# One more dose for a crowded layer

A semiconductor layer is filled with donors at 876.6 K. In this equilibrium model, each donor is either active or bound in an inactive cluster of three, and the electrons are left out of the clustering balance. $N_t$ is the total donor concentration, $N_a$ the active part and $C$ the concentration of clusters. At the dotted line, active and clustered donors are equal in number.

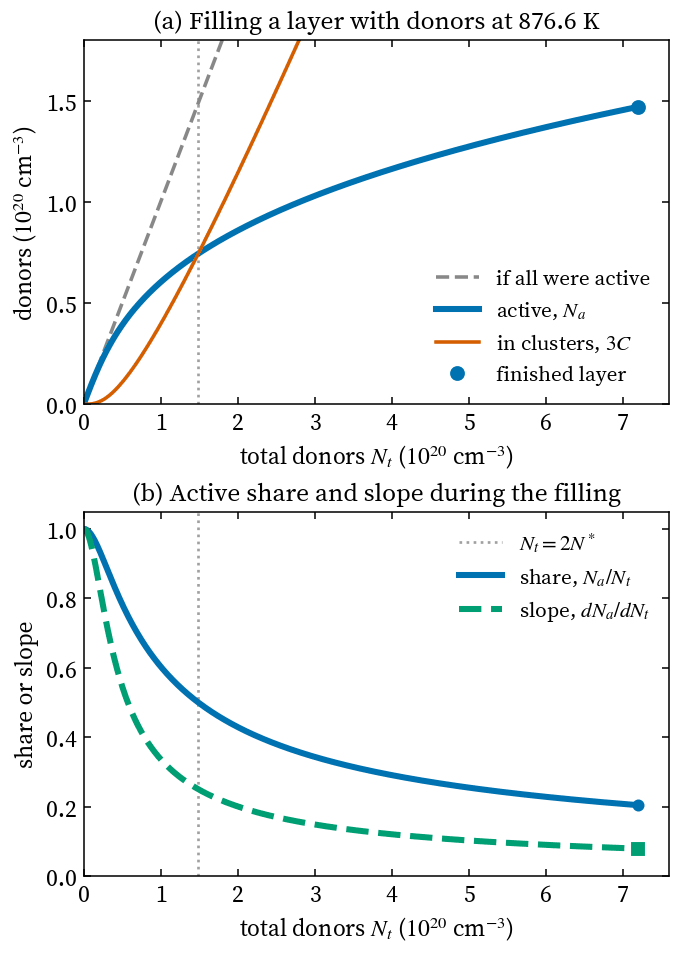

Follow the layer to the end of its filling, marked by the symbols at the right. It now receives a little more dopant, raising $N_t$ by 1%, and equilibrates again at the same temperature. By about how much does $N_a$ rise?

**A.** 0.08%  
**B.** 0.2%  
**C.** 0.4%  
**D.** 1%

## Answer: C

The relative response is the ratio of the two curves in panel (b):

$$\frac{dN_a/N_a}{dN_t/N_t}=\frac{dN_a/dN_t}{N_a/N_t}\approx\frac{0.08}{0.20}=0.4$$

Form the same ratio at the start and at the dotted line, and you can watch the layer's response weaken as it fills. It does not weaken towards zero. The clustered concentration $3C$ grows as $N_a^3$, so once clusters hold nearly all donors, $N_a\propto N_t^{1/3}$. The ratio therefore approaches 1/3, the inverse of the cluster size, and the finished layer is already close to that limit.

**Why the others fail**

- **A** is the slope alone. It gives the net gain in active donors per donor added, but a percentage rise in $N_a$ must be measured against the active donors already present, only a fifth of the total.
- **B** is the active share. It describes how all the donors loaded so far are divided, not how $N_a$ responds to the next dose.
- **D** requires the share to stay constant as donors are added, so slope and share would have to be equal. The two curves meet only at the empty-layer end of panel (b).

Time and hardware: the calculation behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
